# How does buried order in GaInAs on InP scale with growth speed and temperature?

I am modelling GaInAs grown on InP at low temperature. Ga and In can rearrange near the surface but are frozen deeper down. Growth that is too fast should bury disorder, and heating should speed up the ordering, yet heating also lowers the equilibrium order. Which combinations of parameters matter, where do the regimes change, and under what conditions is there a single best temperature?

## Answer

**Model.** Let $S=0$ denote random Ga–In occupation and $S=1$ the fullest order that the composition allows, measured for one ordering variant. Take steady growth at speed $v$ and constant temperature $T$. Material enters at depth $z=0$ with $S=0$, relaxes linearly with time $\tau$ down to $z=d$, and is frozen below. Since an atom's depth grows at rate $v$,

$$v\frac{dS}{dz}=\frac{S_{\rm eq}-S}{\tau}\quad(0<z<d),$$

and the buried order is

$$S=S_{\rm eq}\left(1-e^{-x}\right),\qquad x=\frac{d}{v\tau}.$$

The three quantities $d,v,\tau$ form one dimensionless group: $x$, the residence time $d/v$ divided by the relaxation time.

For the temperature dependence I assume

$$S_{\rm eq}=\sqrt{1-T/T_c}\quad(T<T_c),\qquad \tau=\tau_0e^{E/kT}.$$

With $t=T/T_c$, $\varepsilon=E/kT_c$ and $\lambda=d/(v\tau_0)$,

$$S=\sqrt{1-t}\,\left(1-e^{-x}\right),\qquad x=\lambda e^{-\varepsilon/t}.$$

So $S$ depends on three numbers: $t$, $\varepsilon$ and $\lambda$.

### Frozen and equilibrated regimes

- **Frozen, $x\ll1$:** $S=S_{\rm eq}\,x\,(1-x/2+\dots)$. To leading order $S\propto d/(v\tau)$.
- **Equilibrated, $x\gg1$:** $S=S_{\rm eq}(1-e^{-x})$. The deficit is exponentially small in $x$.

The leading forms $S_{\rm eq}x$ and $S_{\rm eq}$ meet at $x=1$. The local speed exponent at fixed temperature covers both regimes:

$$\frac{\partial\ln S}{\partial\ln v}=-\frac{x}{e^x-1}.$$

It runs from $-1$ (frozen) to $0$ (equilibrated).

For numbers, take a model GaInAs layer with assumed $d$ = 1 nm, $\tau_0$ = 10⁻¹³ s, $E$ = 2 eV and $T_c$ = 1000 K. It grows at 0.3 nm/s and 700 K. All numerical results below belong to this model. Each crossover in the table is found by varying one quantity and holding the others fixed.

| Quantity | Frozen side | Crossover | Model value |
|---|---|---|---|
| $d$ | small | $v\tau$ | 7.52 nm |
| $v$ | large | $d/\tau$ | 0.0399 nm/s |
| $\tau$ | large | $d/v$ | 3.33 s |
| $E$ | large | $kT\ln\lambda$ | 1.88 eV |
| $T$ | small | $T_x=E/(k\ln\lambda)$ | 745 K |

The last two rows need $\lambda>1$, and $T_x<T_c$ needs $\ln\lambda>\varepsilon$. Both conditions hold here. For a small barrier, $x=\lambda(1-E/kT+\dots)$. Near $T_x$,

$$\ln x\simeq\frac{E}{kT_x^2}(T-T_x),$$

so $x$ changes by a factor $e$ over about $kT_x^2/E$ = 23.9 K.

At 700 K, $\tau$ = 25.1 s and $x$ = 0.133. The equilibrium order is 0.548, but the buried order is 0.0682; the two-term frozen formula gives 0.0680. The speed exponent is −0.935.

The parameter $T_c$ acts through $S_{\rm eq}$ alone when $T$, $E$ and $\tau_0$ are fixed. For $T_c\gg T$, $S_{\rm eq}=1-T/(2T_c)+\dots$. For $T_c$ just above $T$, put $u=(T_c-T)/T$; then $S_{\rm eq}=\sqrt u\,(1-u/2+\dots)$. The leading forms meet at $T_c=2T$.

### The two ends of the temperature range

As $t\to0$,

$$S=\lambda e^{-\varepsilon/t}\left(1-\frac t2+\dots\right),$$

because the correction from $x$ is smaller than any power of $t$.

Near $T_c$, put $\delta=1-t$ and $x_c=\lambda e^{-\varepsilon}$. Expanding $x=x_c(1-\varepsilon\delta+\dots)$ gives

$$S=\sqrt\delta\,(1-e^{-x_c})\left[1-\frac{\varepsilon x_c}{e^{x_c}-1}\,\delta+\dots\right].$$

Order vanishes at both ends: kinetics removes it at the cold end and equilibrium at the hot end. A maximum must therefore lie between them.

### Why there is one maximum

Differentiation gives

$$\frac{d\ln S}{dt}=\frac{G-1}{2(1-t)},\qquad G=\frac{2\varepsilon(1-t)}{t^2}\,\frac{x}{e^x-1}.$$

Since $(e^x-1)/x=\int_0^1e^{xs}ds$ grows with $x$, and $x$ grows with $t$, both factors of $G$ fall as $t$ rises. $G$ drops from infinity to zero and crosses 1 once. That crossing is the maximum.

Buried order at growth speeds of 0.03, 0.3 and 3 nm/s is compared with the equilibrium order $S_{\rm eq}$ as temperature varies, with $d$ = 1 nm, $\tau_0$ = 10⁻¹³ s, $E$ = 2 eV and $T_c$ = 1000 K held fixed. Each buried-order curve rises to a single maximum and then follows the falling equilibrium curve. Faster growth moves the maximum to higher temperature and lower order.

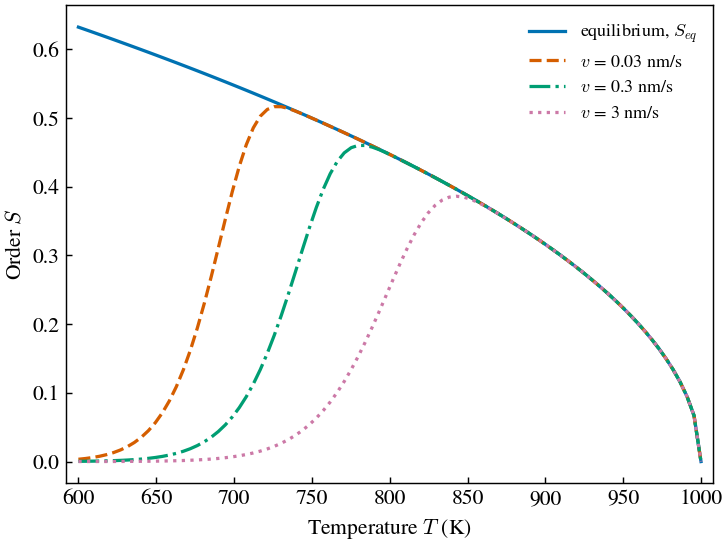

At fixed $t$, a larger $v$ lowers $x$ and raises $G$, so the best temperature moves up with speed. The peak order moves down, because $S$ falls with $v$ at every fixed temperature between $0$ and $T_c$. Solving $G=1$ gives:

| $v$ (nm/s) | $T_{\max}$ (K) | $x$ at maximum | $S_{\max}$ |
|---|---|---|---|
| 0.03 | 728 | 4.74 | 0.517 |
| 0.3 | 782 | 4.27 | 0.461 |
| 3 | 843 | 3.65 | 0.386 |

Because $\partial S/\partial T=0$ at the peak, the shift of $T_{\max}$ contributes nothing to first order. Hence

$$\frac{d\ln S_{\max}}{d\ln v}=-\frac{x}{e^x-1}=-\frac{kT_{\max}^2}{2E(T_c-T_{\max})}.$$

At 0.3 nm/s this exponent is −0.0604. The peak order is thus less sensitive to speed than the order at 700 K.

### Limits of the peak position

**Fast growth, $\lambda\to0$.** Here $x/(e^x-1)\to1$, so $t^2=2\varepsilon(1-t)$ and

$$t_\infty=\sqrt{\varepsilon^2+2\varepsilon}-\varepsilon.$$

The best temperature has a ceiling, 979 K in the model. With $x_\infty=\lambda e^{-\varepsilon/t_\infty}$, linearising $G=1$ gives the leading correction

$$t_{\max}=t_\infty-\frac{t_\infty(1-t_\infty)}{2(2-t_\infty)}\,x_\infty+\dots$$

The crossover to this regime lies at $x_\infty=1$, or $v=d/\tau(t_\infty T_c)$ = 510 nm/s. The three tabulated speeds lie below it.

**Slow growth, $\lambda\to\infty$ at fixed $\varepsilon$.** At any fixed $t$, $x\to\infty$ and $G\to0$, so $t_{\max}\to0$. Write $\Lambda=\ln\lambda$. Then $t=\varepsilon/(\Lambda-\ln x)$, and $G=1$ becomes

$$\frac{e^x-1}{x}=\frac{2(1-t)(\Lambda-\ln x)^2}{\varepsilon}.$$

The right side grows as $\Lambda^2$, so $x$ grows as $2\ln\Lambda$ and $\ln x/\Lambda\to0$. Let $\hat x$ solve $(e^{\hat x}-1)/\hat x=2\Lambda^2/\varepsilon$. Then

$$t_{\max}=\frac{\varepsilon}{\Lambda}\left(1+\frac{\ln\hat x}{\Lambda}+\dots\right),\qquad S_{\max}=1-\frac{\varepsilon}{2\Lambda}+\dots$$

In this limit the shortfall of the peak order from 1 shrinks as the inverse logarithm of $\lambda$. At 0.3 nm/s the expansion parameter $\varepsilon/\Lambda$ is 0.745, so the table uses the full condition $G=1$.

**Conclusion.** The model layer at 700 K is on the frozen side: slower growth, or heating towards 782 K, raises its buried order. Above that temperature, falling equilibrium order outweighs faster relaxation.